\section*{Alloy disorder and intervalley coupling in a narrow Si well: limits and scaling}

\textbf{Premises.} I take a model Si well of width $w=3$ nm, with pure Si for $|z|<w/2$ and Ge fraction $x_b$ outside. Sites of a diamond lattice with lattice constant $a$ are occupied independently, with Ge probability $x(z)$. Each site has volume $a^3/8$ and unit weight in the intervalley matrix element. A Ge atom at $\mathbf R_j$ adds the potential $E'(a^3/8)\,\delta(\mathbf r-\mathbf R_j)$, where $E'=dE_c/dx$ is constant, so the mean potential is $E'x(z)$. The envelope density is $|\psi(z)|^2 n(r)$, with
\begin{equation}
n(r)=\frac{e^{-r^2/l^2}}{\pi l^2},\qquad \int|\psi|^2dz=1 .
\end{equation}
To first order in the coupling between two degenerate valleys at $\pm k_0$, the splitting is $E_v=2|\Delta|$, with
\begin{equation}
\Delta=\frac{E'a^3}{8}\sum_j X_j\,|\psi(z_j)|^2n(r_j)e^{-2ik_0z_j},\qquad X_j\in\{0,1\}.
\end{equation}

\textbf{Variance.} Let $\Delta_0=\langle\Delta\rangle$. Independence removes the cross terms between sites, the phases have modulus one, and each $X_j$ has variance $x(1-x)$. I replace the remaining site sum by $(8/a^3)\int d^3r$ and use $\int n^2d^2r=1/(2\pi l^2)$:
\begin{equation}
\sigma^2\equiv\langle|\Delta-\Delta_0|^2\rangle
=\frac{E'^2a^3}{16\pi l^2}\int x(1-x)|\psi|^4dz .
\end{equation}
The dimensions are energy squared times length$^3$/length$^2$ times an inverse length, which leaves energy squared. At fixed $\psi$, the disorder part of the splitting, $2\sigma$, scales as $1/l$.

\textbf{Reduction to one function.} I use one effective mass $m$ throughout and the barrier height $V=E'x_b$. Define
\begin{equation}
\kappa_b=\frac{\sqrt{2mV}}{\hbar},\qquad p=\frac{\kappa_bw}{2},\qquad \cos\theta=\frac{\theta}{p},\quad 0<\theta<\frac{\pi}{2}.
\end{equation}
The ground state is $A\cos(2\theta z/w)$ inside and decays as $e^{-\kappa|z|}$ outside, with $\kappa w/2=\theta\tan\theta=p\sin\theta$ and $A^2=1/(w/2+1/\kappa)$. The well has $x=0$, so the two tails supply the whole variance. Their contribution to $\int|\psi|^4dz$ is $A^4\cos^4\theta/(2\kappa)$, hence
\begin{equation}
\sigma^2=\frac{E'^2a^3\kappa_b}{16\pi l^2}\,x_b(1-x_b)\,f(p),\qquad
f=\frac{\sin\theta\cos^4\theta}{2(1+\theta\tan\theta)^2}.
\end{equation}

\textbf{Shallow regime, $p\ll1$.} From $\theta=p\cos\theta$ I get $\theta=p(1-p^2/2+\dots)$. Expanding $f=\tfrac{\theta}{2}(1-\tfrac{25}{6}\theta^2+\dots)$ then gives
\begin{equation}
f=\frac p2\left(1-\frac{14}{3}p^2+\dots\right).
\end{equation}
The electron sits almost wholly in the alloy, yet $\sigma$ vanishes with $p$, because the envelope spreads over a length $1/\kappa\simeq1/(\kappa_bp)$ and averages over more sites.

\textbf{Deep regime, $p\gg1$.} With $\theta=\pi/2-\epsilon$, the same condition gives $\epsilon=\pi/[2(1+p)]+O(p^{-3})$. Then $\cos\theta\simeq\pi/[2(1+p)]$ and $\sin\theta=1+O(p^{-2})$, so
\begin{equation}
f=\frac{\pi^4}{32(1+p)^6}\left[1+O(p^{-2})\right]
=\frac{\pi^4}{32p^6}\left(1-\frac6p+\dots\right).
\end{equation}
The leading powers $p/2$ and $\pi^4/(32p^6)$ cross at $p_\times=(\pi^4/16)^{1/7}=1.29$.

\textbf{Local exponent.} Between the limits I use
\begin{equation}
\nu=\frac{d\ln f}{d\ln p}=\frac{\theta}{1+\theta\tan\theta}
\left[\cot\theta-6\tan\theta-\frac{2\theta}{1+\theta\tan\theta}\right],
\end{equation}
which runs from $1$ to $-6$. The bracket can vanish only where $\tan^2\theta<1/6$. There $p<1$, and the last fraction increases with $\theta$ because the derivative of $\theta/(1+\theta\tan\theta)$ has the sign of $1-p^2$. The bracket therefore falls strictly, and $f$ has a single maximum, at $p=0.367$.

\textbf{Numbers for the well.} I assume $E'=0.5$ eV, $x_b=0.1$, $m=0.9\,m_e$, $a=0.54$ nm and $l=15$ nm. All results below belong to this model. They are
\begin{itemize}
\item barrier height $V=50$ meV and well strength $p=1.63$;
\item decay length $1/\kappa=1.13$ nm and barrier probability $\cos^2\theta/(1+\theta\tan\theta)=14.6$ percent;
\item $\sigma=0.0542$ meV, so the disorder part of the splitting is $2\sigma=0.108$ meV.
\end{itemize}
The well lies above $p_\times$. The shifted form $\pi^4/[32(1+p)^6]$ gives $1.06$ times the full $f$, while the bare power $\pi^4/(32p^6)$ gives $18.8$ times it. The shift $p\to1+p$ carries the barrier penetration and has to be kept here.

The reduction of the variance to the single function $f(p)$ is plotted here with the shallow limit $p/2$ and the shifted deep form $\pi^4/[32(1+p)^6]$; no other parameter enters these curves. The full $f$ follows the shallow limit at small $p$, passes its maximum at $p=0.367$ and then joins the deep form. At the vertical line, $p=1.63$ for this well, it already lies close to the deep form.

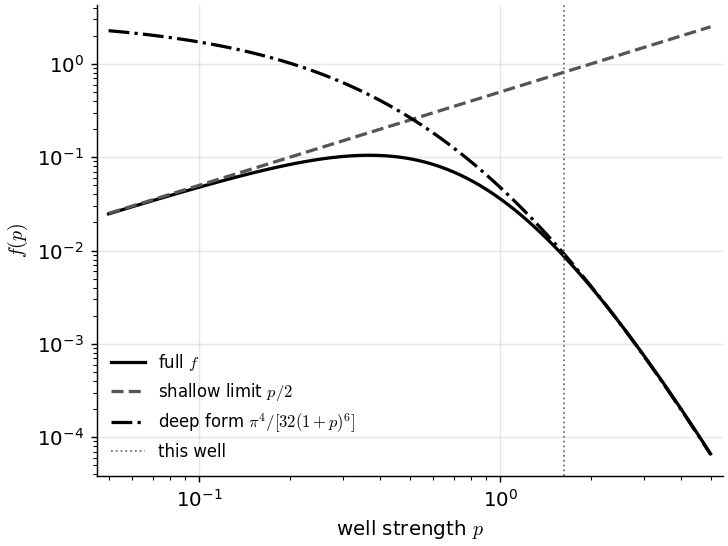

The exponents of $\sigma^2$, varying one parameter with the others fixed, follow from $\kappa_b\propto\sqrt{mE'x_b}$ and $p\propto w\kappa_b$. The last column gives a zero of the exponent.

\begin{center}
\begin{tabular}{llllll}
 & exponent & $p\to0$ & $p\to\infty$ & here & turning value\\
$w$ & $\nu$ & $1$ & $-6$ & $-3.46$ & 0.676 nm\\
$m$ & $(1+\nu)/2$ & $1$ & $-5/2$ & $-1.23$ & 0.122 $m_e$\\
$E'$ & $(5+\nu)/2$ & $3$ & $-1/2$ & $0.770$ & 4.60 eV\\
$x_b$ & $(3+\nu)/2-\frac{x_b}{1-x_b}$ & $2$ & $-\frac32-\frac{x_b}{1-x_b}$ & $-0.341$ & 0.0588
\end{tabular}
\end{center}

For $x_b$ the limit $p\to0$ means $x_b\to0$. At the chosen point, a wider well, a heavier mass or a richer barrier lowers $\sigma$, whereas a larger $E'$ raises it: the extra potential per Ge atom outweighs the loss of penetration.

\textbf{Dot size against mean coupling.} Since $\langle|\Delta|^2\rangle=|\Delta_0|^2+\sigma^2$, the rms splitting is
\begin{equation}
E_{\rm rms}=2\sqrt{|\Delta_0|^2+\sigma^2},\qquad l_c=\frac{l\sigma}{|\Delta_0|},
\end{equation}
where $l\sigma$ does not depend on $l$. The two regimes are
\begin{equation}
E_{\rm rms}=2\sigma\left(1+\frac{l^2}{2l_c^2}+\dots\right)\ (l\ll l_c),\qquad
E_{\rm rms}=2|\Delta_0|\left(1+\frac{l_c^2}{2l^2}+\dots\right)\ (l\gg l_c).
\end{equation}
With atomic planes placed symmetrically about the well centre, the two barriers contribute complex-conjugate sums to $\Delta_0$, which cancel when their phase is $\pi/2$. I leave $k_0$ free and assume a residue $|\Delta_0|=0.03$ meV near such a cancellation. Then $l_c=27.1$ nm, the dot is on the disorder side, and $E_{\rm rms}=0.124$ meV.

\textbf{Lattice corrections.} Each (001) plane is a square lattice of side $a/\sqrt2$. Poisson summation of $n^2$ over a plane multiplies the lateral integral by
\begin{equation}
1+2\left[\cos GX+\cos GY\right]e^{-\pi^2l^2/a^2}+\dots,\qquad G=\frac{2\sqrt2\,\pi}{a},
\end{equation}
with $(X,Y)$ the dot centre relative to a site, along the square axes. Even at $l=a$ this first correction is at most 0.0207 percent. In the formal opposite limit $l\ll a$, a plane with a site at the dot centre has $\sum n^2\to1/(\pi^2l^4)$. This meets the continuum value $1/(\pi l^2a^2)$ at $l=a/\sqrt\pi=0.305$ nm.

Along $z$ the planes are $a/4$ apart. If the first barrier plane lies a distance $s$ beyond the interface, its tail sum differs from the integral by the factor
\begin{equation}
\rho(s)=\frac{y\,e^{-4ys/a}}{1-e^{-y}}=1+y\left(\frac12-\frac{4s}{a}\right)+\dots,\qquad y=\kappa a .
\end{equation}
Averaged uniformly over $0<s<a/4$, $\rho$ equals one, so the integral formula is the mean over interface positions. Here $y=0.477$, and for a given position the variance lies between 0.780 and 1.26 times the integral value.